\section*{Relaxed difference density: limits and scaling of a Stark shift}

\subsection*{Starting point}

I assume an adiabatic density functional, real spin orbitals $\psi_p$ (occupied $i,j$, empty $a,b$), a stable ground state and a nondegenerate excitation energy $\Omega_k$. With $h$ the Kohn--Sham Hamiltonian and $K$ the Hartree-exchange-correlation kernel,
\begin{equation}
(A\pm B)_{ia,jb}=h_{ab}\delta_{ij}-h_{ij}\delta_{ab}+(1\pm1)K_{ia,jb}.
\end{equation}
Writing $V^\pm=X\pm Y$ for the response amplitudes, $\Omega_k$ is the stationary value of $\frac12\sum_\pm V^\pm\cdot(A\pm B)V^\pm$ under $V^+\cdot V^-=1$.

Densities are derivatives of energies with respect to the external potential energy $v$, and stationarity removes the variation of $V^\pm$. At fixed orbitals $\delta\Omega_k=\mathrm{Tr}(T\,\delta v)$, with
\begin{equation}
T_{ab}=\frac12\sum_{i,\pm}V^\pm_{ia}V^\pm_{ib},\qquad
T_{ij}=-\frac12\sum_{a,\pm}V^\pm_{ia}V^\pm_{ja}.
\end{equation}
The orbitals also rotate, $\delta\psi_i=\sum_a\kappa_{ia}\psi_a$, with $[(A+B)\kappa]_{ia}=-\delta v_{ia}$. This adds $\mathrm{Tr}(Z\,\delta v)$, where $Z_{ai}=Z_{ia}$ and
\begin{equation}\label{eq:z}
(A+B)Z=-\frac12\frac{\partial\Omega_k}{\partial\kappa}.
\end{equation}
Hence
\begin{equation}
n_k-n_0=\frac{\delta\Omega_k}{\delta v}=\sum_{pq}P_{pq}\psi_p\psi_q,\qquad P=T+Z.
\end{equation}
The two blocks of $T$ have opposite traces and $Z$ has no diagonal, so $\mathrm{Tr}\,P=0$. For charge $-e$ in a field $F$ along $z$, $\delta v=ez\,\delta F$, and the dipole change is independent of the origin:
\begin{equation}
\Delta\mu=-e\,\mathrm{Tr}(Pz)=-\frac{d\Omega_k}{dF}.
\end{equation}

\subsection*{Model and dimensionless groups}

I model a doped InGaN well as a box of width $L$ with effective mass $m$, permittivity $\epsilon$ and electron sheet density $N_s$, at zero temperature. I follow the collective intersubband excitation $\Omega$ at zero in-plane wave vector. The model keeps the two lowest box states $\phi_1,\phi_2$; its interaction is the Hartree energy of the odd part of the density. The field $F\ge0$ includes any built-in field. With Pauli matrices ($\sigma_z=1$ for $\phi_1$) and $z=\ell\sigma_x$ measured from the centre, the energy per electron is, up to a constant,
\begin{equation}
\begin{gathered}
E=-\frac{G_0}{2}\langle\sigma_z\rangle+eF\ell\langle\sigma_x\rangle+\frac U2\langle\sigma_x\rangle^2,\qquad
G_0=\frac{3\pi^2\hbar^2}{2mL^2},\qquad \ell=\frac{16L}{9\pi^2},\\
U=\frac{e^2N_s}{\epsilon}\int_{-L/2}^{L/2}\Big(\int_{-L/2}^{z}\phi_1\phi_2\,dz'\Big)^2dz=\frac{5e^2N_sL}{9\pi^2\epsilon}.
\end{gathered}
\end{equation}
Three energies leave two ratios, both proportional to $L^3$:
\begin{equation}
x=\frac{2eF\ell}{G_0}=\frac{64\,emFL^3}{27\pi^4\hbar^2},\qquad
u=\frac{2U}{G_0}=\frac{80N_sL^3}{27\pi^3a^*},
\end{equation}
where $a^*=4\pi\epsilon\hbar^2/(me^2)$. Thus $\Omega=G_0w(x,u)$ and $\Delta\mu=-2e\ell D$, with $D=\partial w/\partial x$.

\subsection*{Solution}

I set $\langle\sigma_z\rangle=c=\cos\theta$ and $\langle\sigma_x\rangle=-s=-\sin\theta$. Minimising $E$ gives
\begin{equation}
x=\tan\theta+us,
\end{equation}
and the Kohn--Sham gap $G=G_0c+2(eF\ell-Us)s$ becomes $G_0/c$. Since $G\ge G_0$, the upper subband stays empty at every field if $\pi\hbar^2N_s/m<G_0$. I assume this, which means
\begin{equation}\label{eq:bound}
u<\frac{40L}{9\pi^2a^*}.
\end{equation}
The collective mode has $A-B=G$ and $A+B=G+2Uc^2$, so
\begin{equation}
w=\frac{\sqrt{1+q}}{c},\qquad V^\pm=(1+q)^{\mp1/4},\qquad q=uc^3.
\end{equation}
In Eq.~\eqref{eq:z} I use $\kappa=-\delta\theta/2$ and, at the minimum, $\partial_\theta G=\partial_\theta(Uc^2)=-2Usc$. Summed over in-plane states, the contributions to $D$ are $D_T=sT_{aa}$ and $D_Z=cZ_{ia}$:
\begin{equation}\label{eq:d}
D_T=\frac{s(2+q)}{2\sqrt{1+q}},\qquad
D_Z=-\frac{sq(4+q)}{2(1+q)^{3/2}},\qquad
D=\frac{s(2-q)}{2(1+q)^{3/2}}.
\end{equation}
Differentiating $w$ directly gives the same sum.

\subsection*{Weak and strong field}

For small $x$, inversion gives $s=x/(1+u)-x^3/[2(1+u)^4]+O(x^5)$, so
\begin{equation}\label{eq:weak}
D=\frac{2-u}{2(1+u)^{5/2}}\,x-\frac{4-26u+3u^2}{8(1+u)^{11/2}}\,x^3+O(x^5).
\end{equation}
For $u\ll1$ the leading shift is $G_0x^2/2\propto mF^2L^4$.

For large $y=x-u$ at fixed $u$, $\tan\theta=y+u/(2y^2)+O(y^{-4})$, so
\begin{equation}\label{eq:strong}
w=y+\frac1{2y}+\frac{u}{y^2}+O(y^{-3}),\qquad
D=1-\frac1{2y^2}-\frac{2u}{y^3}+O(y^{-4}).
\end{equation}
The shift becomes linear, and the two-state dipole saturates at $-2e\ell\propto L$. I place the crossover where the weak-field line $s=x/(1+u)$ reaches unity:
\begin{equation}
F_c=\frac{27\pi^4\hbar^2}{64\,emL^3}+\frac{5eN_s}{16\epsilon}.
\end{equation}
The width-independent screening term dominates for $u>1$.

\subsection*{Weak and strong interaction}

For small $u$ at fixed $x$,
\begin{equation}
D=\frac{x}{\sqrt{1+x^2}}\left[1-\frac{3u}{(1+x^2)^{3/2}}+O(u^2)\right].
\end{equation}
One third of the correction comes from ground-state screening of $s$ and two thirds from $Z$; $T_{aa}=1+q^2/8+O(q^3)$ contributes nothing at this order.

For $u\to\infty$ at fixed $x/u<1$, which by Eq.~\eqref{eq:bound} needs $L\gg a^*$, $s\to x/u$ and $q$ grows like $u$. The leading terms $\pm s\sqrt q/2$ of $D_T$ and $D_Z$ cancel, leaving
\begin{equation}
D=-\frac{s}{2\sqrt q}\left[1-\frac{7}{2q}+O(q^{-2})\right].
\end{equation}
Dropping $Z$ here gives the wrong sign and a magnitude too large by a factor of order $q$.

The ratio $D_Z/D_T$ depends on $q$ alone. Relaxation cancels half of the unrelaxed dipole at $q=(\sqrt{33}-5)/2=0.372$ and all of it at $q=2$. The field lowers $q$ from $u$ towards zero, passing a given $q<u$ at
\begin{equation}
x=\sqrt{1-(q/u)^{2/3}}\,\left[u+(u/q)^{1/3}\right].
\end{equation}
For $u<2$ the model's line therefore moves to the blue at every field; for $u>2$ it first moves to the red.

\subsection*{Numbers}

I assume the model parameters $L=5$~nm, $m=0.2\,m_e$, $\epsilon=10\,\epsilon_0$ and $N_s=0.1$~nm$^{-2}$; the results belong to this model. They give $G_0=226$~meV, $\Omega(0)=272$~meV, $\ell=0.901$~nm, $a^*=2.65$~nm and $F_c=0.182$~V/nm. The interaction $u=0.451$ lies below the bound $0.851$ of Eq.~\eqref{eq:bound}.

\begin{center}
\begin{tabular}{cccccc}
$F$ (V/nm) & $x$ & $\Omega-\Omega(0)$ (meV) & $\Delta\mu_T/e$ (nm) & $\Delta\mu_Z/e$ (nm) & $\Delta\mu/e$ (nm)\\
\hline
$0.02$ & $0.160$ & $0.882$ & $-0.201$ & $0.112$ & $-0.089$\\
$0.1$ & $0.798$ & $24.1$ & $-0.904$ & $0.385$ & $-0.519$\\
$0.2$ & $1.60$ & $108$ & $-1.406$ & $0.273$ & $-1.133$\\
$0.4$ & $3.19$ & $398$ & $-1.694$ & $0.059$ & $-1.636$
\end{tabular}
\end{center}

In the first row Eq.~\eqref{eq:weak} gives $D=0.0492$, against $0.0492$ from Eq.~\eqref{eq:d}. In the last row Eq.~\eqref{eq:strong} gives $0.890$, against $0.908$. Relaxation cancels more than half of the unrelaxed dipole below $0.0660$~V/nm, and less than a tenth in the last row. To reverse the dipole within Eq.~\eqref{eq:bound} I would need $L>9\pi^2a^*/20=11.8$~nm.

The relaxation term $\Delta\mu_Z$ peaks below the crossover $F_c$ and then fades, because the field drives $q$ towards zero. I plot it against $F$ with the unrelaxed dipole $\Delta\mu_T$ and their sum $\Delta\mu$, for the model well with $L=5$~nm and $u=0.451$. It cancels more than half of $\Delta\mu_T$ to the left of the mark at $0.0660$~V/nm, while well above $F_c$ the relaxed and unrelaxed dipoles merge and approach the two-state limit $-2e\ell$.

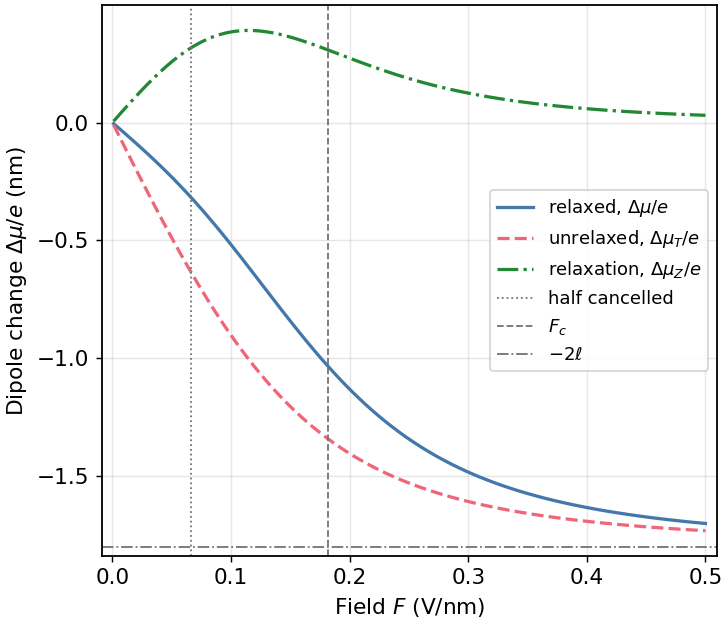

